\section*{Chemical diffusion in Ni$_{1-x}$O: the tracer coefficient in the wrong place}

\textbf{Model.} A Ni$_{1-x}$O layer at 1300 K. Mobile defects: nickel vacancies of effective charge $-2$ (index V) and holes of charge $+1$ (index h), both dilute and ideal. The oxygen sublattice is fixed and serves as the reference frame. No dopant is present unless stated. Concentrations $c_i$ are molar, $x$ is the vacant fraction of cation sites, and $F$ is the Faraday constant.

Assumed parameters: $x=$ 0.001, vacancy diffusivity $D_V=$ 10 $\mu$m$^2$/s, hole mobility 0.1 cm$^2$/(V s), tracer correlation factor $f=$ 0.78. All numbers below belong to this model.

\textbf{Task.} The layer has thickness $L=$ 1 $\mu$m and an impermeable lower face at $z=0$. At $t=0$ the oxygen activity at the upper face is changed slightly and then held. Find the slowest relaxation time $\tau$ of the composition.

For a constant diffusion coefficient $D$, the slowest deviation that has zero flux at $z=0$ and vanishes at $z=L$ is
\begin{equation}
\delta c_V\propto\cos\frac{\pi z}{2L}\,e^{-t/\tau},\qquad \tau=\frac{4L^2}{\pi^2D}.
\end{equation}

\subsection*{Wrong attempt: its answer is false}

Composition changes because nickel moves. Each vacancy jump moves one cation by the same distance, so the uncorrelated cation coefficient $D_r$ obeys $(1-x)D_r=xD_V$. With correlation, to leading order in $x$,
\begin{equation}
D^*=f\,x\,D_V .
\end{equation}
Put this into Fick's second law:
\begin{equation}
\frac{\partial c_V}{\partial t}=D^*\frac{\partial^2c_V}{\partial z^2}
\qquad\textbf{(wrong)}
\end{equation}
Then $D^*=$ 0.00780 $\mu$m$^2$/s and $\tau=$ 52.0 s \textbf{(wrong)}.

\subsection*{Symptom}

The wrong $\tau$ is proportional to $1/x$. Test this by scaling. The dilute fluxes, with $z_V=-2$ and $z_h=+1$, are
\begin{equation}
J_i=-D_i\left(\nabla c_i+\frac{z_iF}{RT}\,c_i\nabla\phi\right).
\end{equation}
Multiply $c_V$ and $c_h$ everywhere by one factor $s$ and keep $\phi$. Both fluxes and both rates of change are multiplied by $s$; neutrality and zero current survive. The scaled profile therefore relaxes in the same time, and $\tau$ cannot depend on $x$.

\subsection*{Faulty line}

The faulty line is the Fick equation marked wrong. The expression for $D^*$ is sound, but it belongs to
\begin{equation}
J^*=-D^*\nabla c^*,
\end{equation}
where $c^*$ is the concentration of tagged nickel at uniform $c_V$. Here $c_V$ itself has the gradient, and holes must move with the vacancies.

\subsection*{Mended derivation}

Write the fluxes with partial conductivities:
\begin{equation}
J_V=-\frac{\sigma_V}{4F^2}\left(\nabla\mu_V-2F\nabla\phi\right),\qquad
J_h=-\frac{\sigma_h}{F^2}\left(\nabla\mu_h+F\nabla\phi\right).
\end{equation}
Zero net current requires $J_h=2J_V$. Eliminate $\nabla\phi$:
\begin{equation}
J_V=-\frac{1}{4F^2}\,\frac{\sigma_V\sigma_h}{\sigma_V+\sigma_h}\,\nabla(\mu_V+2\mu_h).
\end{equation}
Local equilibrium of
\begin{equation}
\tfrac12\mathrm{O_2}\rightleftharpoons \mathrm{O_O^{\times}}+\mathrm{V_{Ni}''}+2\mathrm{h}^{\bullet}
\end{equation}
with unit activity of $\mathrm{O_O^{\times}}$ gives $d\mu_{\mathrm O}=d\mu_V+2\,d\mu_h$, where $\mu_{\mathrm O}=\tfrac12\mu_{\mathrm{O_2}}$. The excess of oxygen over cations is $c_{\mathrm{ex}}=c_V$. Comparison with $J_V=-D_{\mathrm{chem}}\nabla c_V$ yields Wagner's result:
\begin{equation}
D_{\mathrm{chem}}=\frac{\sigma_V\sigma_h}{\sigma_V+\sigma_h}\,\frac{1}{4F^2}\,\frac{d\mu_{\mathrm O}}{dc_{\mathrm{ex}}}.
\end{equation}

Now insert the dilute defects. The Nernst--Einstein relation gives $\sigma_V=4F^2c_VD_V/RT$ and $\sigma_h=F^2c_hD_h/RT$. Allow for a uniform, immobile donor of charge $+1$ and concentration $c_D$, so that neutrality reads $c_h+c_D=2c_V$ and $dc_h=2\,dc_V$. Then
\begin{equation}
\frac{d\mu_{\mathrm O}}{dc_V}=RT\left(\frac1{c_V}+\frac4{c_h}\right),\qquad
D_{\mathrm{chem}}=\frac{(4c_V+c_h)\,D_VD_h}{4c_VD_V+c_hD_h}.
\end{equation}

Two cases follow:
\begin{itemize}
\item No donor, $c_h=2c_V$:
\begin{equation}
D_{\mathrm{chem}}=3\,t_hD_V,\qquad t_h=\frac{\sigma_h}{\sigma_V+\sigma_h}=\frac{D_h}{D_h+2D_V}.
\end{equation}
For $t_h\to1$ this becomes $3D_V$, the case $\nu=2$ of $(1+\nu)D_V$.
\item Vacancies in large excess, $c_h/c_V\to0$ at fixed $D_V$ and $D_h$: $D_{\mathrm{chem}}\to D_h$.
\end{itemize}
The general expression is unchanged when all concentrations are scaled together, so the symptom is gone.

$D_{\mathrm{chem}}$ from the general expression is plotted against $c_h/c_V$, with $D_V=$ 10 $\mu$m$^2$/s and $D_h=$ 1.12 × 10⁶ $\mu$m$^2$/s held fixed, the latter from the assumed mobility by the Einstein relation at 1300 K. From the donor-free value $3D_V$ at the right edge, $c_h/c_V=2$, it rises as the donor removes holes. It levels off at $D_h$ only when $c_h/c_V$ is well below $4D_V/D_h=$ 3.57 × 10⁻⁵.

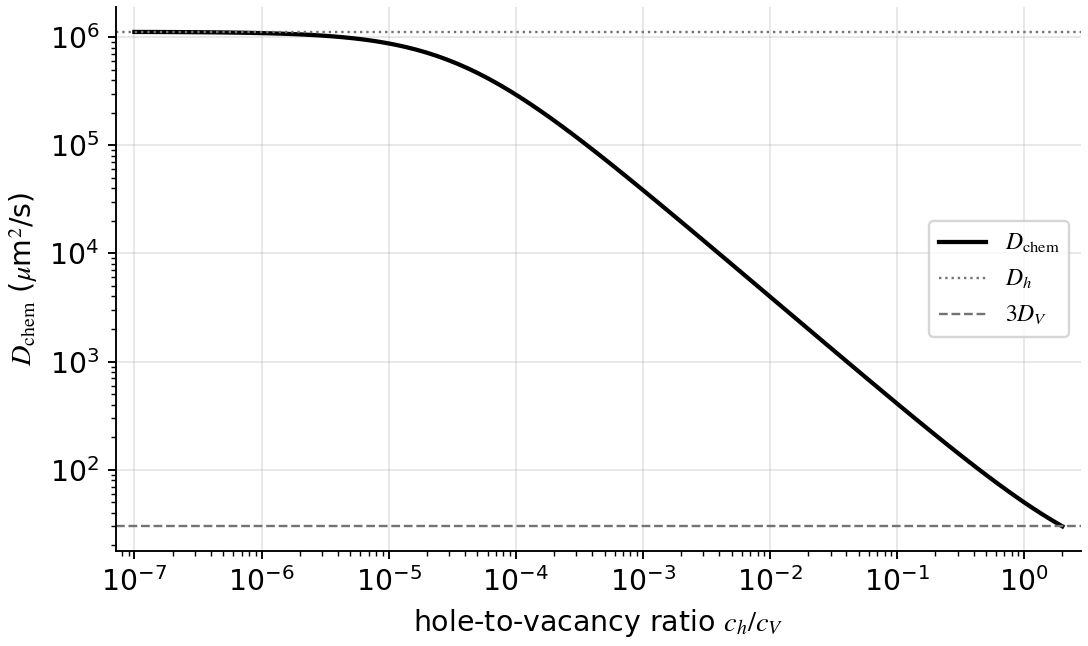

\subsection*{Size of the error}

The Einstein relation at 1300 K converts the assumed mobility into $D_h$. The transport number $t_h$ then falls short of 1 by 17.9 parts per million, so $D_{\mathrm{chem}}=3D_V$ to the figures printed:
\begin{center}
\begin{tabular}{lcc}
 & $D$ ($\mu$m$^2$/s) & $\tau$ (s)\\
wrong, $D^*$ & 0.00780 & 52.0\\
mended, $D_{\mathrm{chem}}$ & 30.0 & 0.0135
\end{tabular}
\end{center}
The wrong time is too long by the factor
\begin{equation}
\frac{D_{\mathrm{chem}}}{D^*}=\frac{3\,t_h}{f\,x},
\end{equation}
which is 3850 here. The factor $1/x$ comes from using the cation coefficient for the vacancies, $1/f$ from tracer correlation, and $3t_h$ from the coupling to the holes.